Algebraic saturation when modification needs a pair of free sites

A cycle of atomic layer etching has two steps. In the modification step a gas reacts with the surface during a pulse of length t. In the removal step the modified material is taken off. The etch per cycle, EPC, is the volume removed in one cycle divided by the area of the surface. We derive EPC as a function of t for a molecule that splits into two atoms and needs a free site for each. At every line marked "Predict", work out your own answer before you read on.

Premises

P1. Sites. The surface is a lattice of N equivalent sites, n_s per unit area, each with the same number of nearest neighbours. A site is either free or modified, meaning that it holds one atom of the reactant. The modified fraction is θ and the free fraction is u = 1 − θ. We take N → ∞ and treat θ as a continuous variable that changes at its mean rate.

P2. Gas. The reactant is an ideal gas of diatomic molecules of mass m, with a Maxwell distribution of velocities at temperature T. Its pressure at the surface has the constant value p during the pulse and is zero otherwise.

P3. Adsorption. Each arriving molecule tests one pair of neighbouring sites, all such pairs being equally likely. If both sites are free, it dissociates with a constant probability s₀ and modifies both. In every other case it returns to the gas. Nothing desorbs and nothing is etched during the pulse.

P4. Random placement. The adsorbed atoms move between sites and rearrange between one adsorption event and the next, so that all arrangements with the same number of atoms are equally probable.

P5. Removal. The removal step takes off a fixed volume Ω of solid for each modified site and nothing for a free site. It leaves a surface with the same n_s and with all sites free, so every cycle starts from θ = 0.

Step 1. The arrival rate

Predict: at fixed pressure and temperature, does a heavier molecule reach the surface more often or less often than a lighter one?

Let v be the velocity component towards the surface and k_B the Boltzmann constant. By P2 the number density of the gas is p/(k_B T), and v has the distribution

f(v) = √(m/(2π k_B T)) exp(−m v²/(2 k_B T)).

Molecules with a given v > 0 reach the surface within a time dt if they are closer to it than v dt. The number arriving per unit area and time is therefore

J = (p/(k_B T)) ∫₀^∞ v f(v) dv = (p/(k_B T)) √(k_B T/(2π m)) = p/√(2π m k_B T).   (1)

The heavier molecule arrives less often, in proportion to 1/√m.

Step 2. The chance of finding a free pair

Predict: when half of the sites are free, what fraction of the neighbouring pairs is free on both sites?

Let M = uN sites be free, and write C(N, M) for the binomial coefficient. There are C(N, M) arrangements, all equally probable by P4. Pick one pair of neighbours. The arrangements in which both of its sites are free are obtained by placing the other M − 2 free sites among the other N − 2 positions, so there are C(N − 2, M − 2) of them. The probability of a free pair is

C(N − 2, M − 2)/C(N, M) = M(M − 1)/(N(N − 1)) = u² − u(1 − u)/(N − 1).

The last term vanishes as N → ∞, which leaves

P_pair = u² = (1 − θ)².   (2)

With half of the sites free, a quarter of the pairs are free. The number of neighbours of a site has not entered the count.

Step 3. The rate equation

Predict: the need for two sites has produced the exponent 2. Where else must a 2 appear?

By P3, the number of molecules that dissociate per unit area and time is s₀ J P_pair. Each of them modifies two sites, and this is the second 2. The number of modified sites per unit area is n_s θ, so

n_s dθ/dt = 2 s₀ J (1 − θ)².

Dividing by n_s and using (1) gives

dθ/dt = k (1 − θ)²,   with   k = 2 s₀ J/n_s = 2 s₀ p/(n_s √(2π m k_B T)).   (3)

The constant k is the initial rate of growth of θ. We call x = kt the dose. It is a pure number, and with the other parameters fixed it depends on pressure and pulse length through their product pt.

Step 4. Integration

Predict: which function of the free fraction grows linearly with time, ln(1/u) or 1/u?

Since du/dt = −dθ/dt, equation (3) reads du/dt = −k u². By the chain rule,

d(1/u)/dt = −(1/u²) du/dt = k.

So it is 1/u that grows linearly. By P5 it starts at 1, and hence

1/u = 1 + kt,   θ = 1 − u = kt/(1 + kt).   (4)

The removal step takes off the volume Ω n_s θ per unit area. Define the saturated etch per cycle as the value for θ = 1, namely EPC_sat = Ω n_s. Then

EPC/EPC_sat = kt/(1 + kt).   (5)

Half of the saturated value is reached at t = 1/k. The missing fraction is 1/(1 + kt), whose ratio to 1/(kt) tends to 1 for long pulses. The approach to saturation thus follows a power of time, and this is what "algebraic saturation" means.

Step 5. Comparison with a reactant that needs one site

For comparison, take a reactant that modifies a single site and give it the same initial rate k. The chance that a site is free is u, so its rate equation is the Langmuir law du/dt = −k u. Here ln(1/u) grows linearly, and with the subscript L for this case,

u_L = exp(−kt),   θ_L = 1 − exp(−kt).   (6)

Predict: the two coverages start with the same slope. Do they cross later?

For small doses the expansions are θ = x − x² + … and θ_L = x − x²/2 + …, so the pair law falls behind at second order. It stays behind: exp(x) > 1 + x for every x > 0, and taking reciprocals gives u_L < u. The curves do not cross at any positive dose.

Step 6. The dose needed for a given residue

Let ε, with 0 < ε < 1, be the fraction of sites that we allow to stay unmodified. By P5 it is also the fraction by which EPC falls short of EPC_sat.

Predict: does each further halving of ε cost the same extra time?

Put u = ε in (4) and u_L = ε in (6), and solve for the pulse lengths:

k t = 1/ε − 1   (pair of sites),   (7)

k t_L = ln(1/ε)   (single site).   (8)

Now replace ε by ε/2. In (8) the pulse grows by (ln 2)/k, whatever ε is. In (7) it grows by (2/ε − 1/ε)/k = 1/(kε), so each halving costs twice as much as the one before. The pair law reaches the residues 1/2, 1/4 and 1/8 at the doses 1, 3 and 7.

The reason can be read from (3). The rate at which one free site is filled is −(1/u) du/dt = k u, because its partner must be free as well. This rate falls as the surface fills, whereas in the Langmuir law it stays equal to k.

To compare the two pulse lengths, write y = ln(1/ε). Then

t/t_L = (1/ε − 1)/ln(1/ε) = (exp(y) − 1)/y = 1 + y/2 + y²/6 + …   (9)

All terms are positive, so the ratio exceeds 1 and grows without bound as ε → 0. It does not contain k.

Step 7. Judging saturation from two pulse lengths

Predict: you double the pulse and EPC rises by a small fraction G. Was the residue before the doubling about G, or about 2G?

From (5), and then from (7),

G = EPC(2t)/EPC(t) − 1 = 2(1 + x)/(1 + 2x) − 1 = 1/(1 + 2x) = ε/(2 − ε).

Solving for the residue gives

ε = 2G/(1 + G),   (10)

which approaches 2G for small G. Under the Langmuir law, doubling the pulse squares the residue, so the gain is (1 − ε²)/(1 − ε) − 1 = ε. Reading a pair-law surface with the Langmuir rule therefore underestimates its residue by the factor 2/(1 + G).

The saturated value can be found without reaching it. The reciprocal of (5) is

1/EPC = 1/EPC_sat + 1/(EPC_sat k t).

A plot of 1/EPC against 1/t is a straight line with intercept 1/EPC_sat, and the intercept divided by the slope is k. Writing this relation for t and for 2t and eliminating the last term gives

1/EPC_sat = 2/EPC(2t) − 1/EPC(t).   (11)

Step 8. What random placement contributes

Predict: if the atoms stay where they land, does θ still tend to 1?

For this step, replace P4 by immobile atoms and take the lattice to be an infinite chain. The chain has one neighbouring pair per site, so each free pair is filled at the rate s₀J/n_s = k/2. Let Q_n be the probability that n given consecutive sites are all free, so that Q₁ = u.

Such a run is spoiled by adsorption on one of its n − 1 inner pairs. It is also spoiled by adsorption on either of the two pairs that straddle its ends, which requires n + 1 consecutive free sites. Hence

dQ_n/dt = −(k/2) [(n − 1) Q_n + 2 Q_(n+1)].

Try Q_n = u exp(−(n − 1)kt/2), which equals 1 at t = 0 for every n. The terms proportional to n − 1 cancel, and all the equations reduce to du/dt = −k u exp(−kt/2). Dividing by u and integrating from u = 1 gives

u = exp[−2(1 − exp(−kt/2))].   (12)

As t → ∞ the free fraction tends to exp(−2) = 0.135, while Q₂ tends to zero. The remaining free sites are isolated and no molecule can use them. Thus P4 cannot be dropped: equations (5) and (7) have been derived for P1 to P5 together.

Step 9. Numerical illustration: Br₂ on a model GaAs(100) surface

Take Br₂, of mass 159.8 amu, at a temperature of 300 K and a pressure of 0.1 Pa. Represent GaAs(100) by a model surface that is assumed to obey P1 to P5. Its assumed parameters are a site density n_s = 6 × 10¹⁴ cm⁻², a dissociation probability s₀ = 0.1 and a saturated etch per cycle EPC_sat = 0.3 nm. The results below belong to this model and are not measured properties of GaAs.

Equation (1) gives J = 1.20 × 10¹⁷ cm⁻² s⁻¹. Equation (3) then gives k = 40.1 s⁻¹, so half of the saturated etch per cycle is reached after 1/k = 24.9 ms.

Predict: by what factor must each kind of pulse be lengthened to lower the residue from 0.01 to 0.001?

Equations (7), (8) and (9) give:

ε = 0.1:   t = 0.224 s,   t_L = 0.0574 s,   t/t_L = 3.91

ε = 0.01:   t = 2.47 s,   t_L = 0.115 s,   t/t_L = 21.5

ε = 0.001:   t = 24.9 s,   t_L = 0.172 s,   t/t_L = 145

Between the last two lines the pair-law pulse grows by a factor of 10.1, and the Langmuir pulse by a factor of 1.5.

Predict: you aim at a residue of 0.01, but choose the pulse from the Langmuir formula (8). How much does the model surface etch?

The chosen pulse of 0.115 s supplies the dose x = 4.61. By (4) it leaves a free fraction of 0.178, and by (5) the etch per cycle is 0.246 nm instead of the intended 0.297 nm. After 100 cycles the depth is 24.6 nm instead of 29.7 nm. To reach the intended depth in that number of cycles at the same pressure, each Br₂ pulse must last 2.47 s, which is 21.5 times the Langmuir estimate.

The etch per cycle is plotted against the pulse length for the pair law, the Langmuir law and immobile atoms on a chain, all with k = 40.1 s⁻¹ and EPC_sat = 0.3 nm. The three curves start together, but the Langmuir curve comes within a fraction 0.01 of saturation at 0.115 s, while the pair law needs 2.47 s. With immobile atoms the etch per cycle levels off at 0.259 nm, because isolated free sites are never filled.

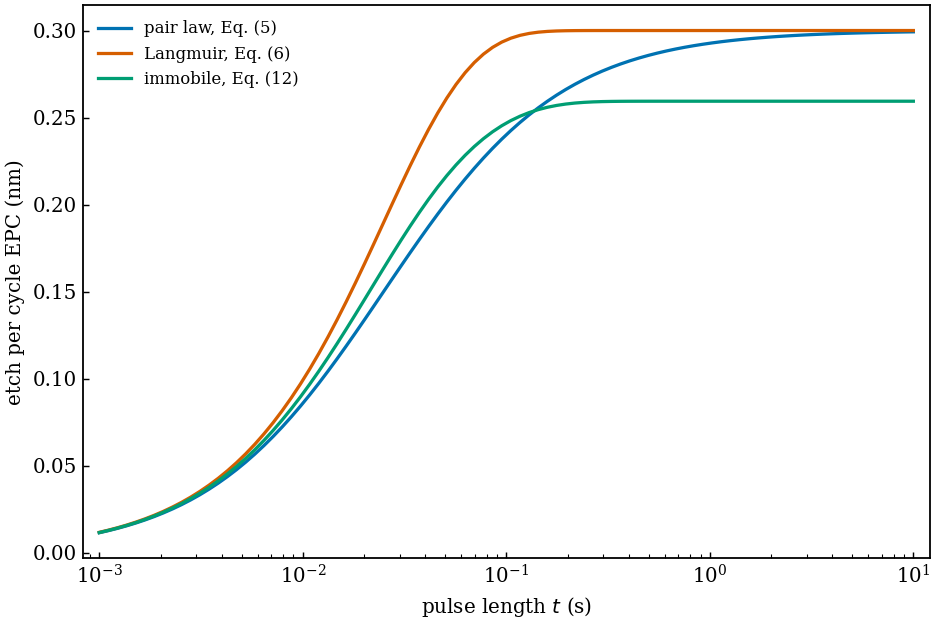

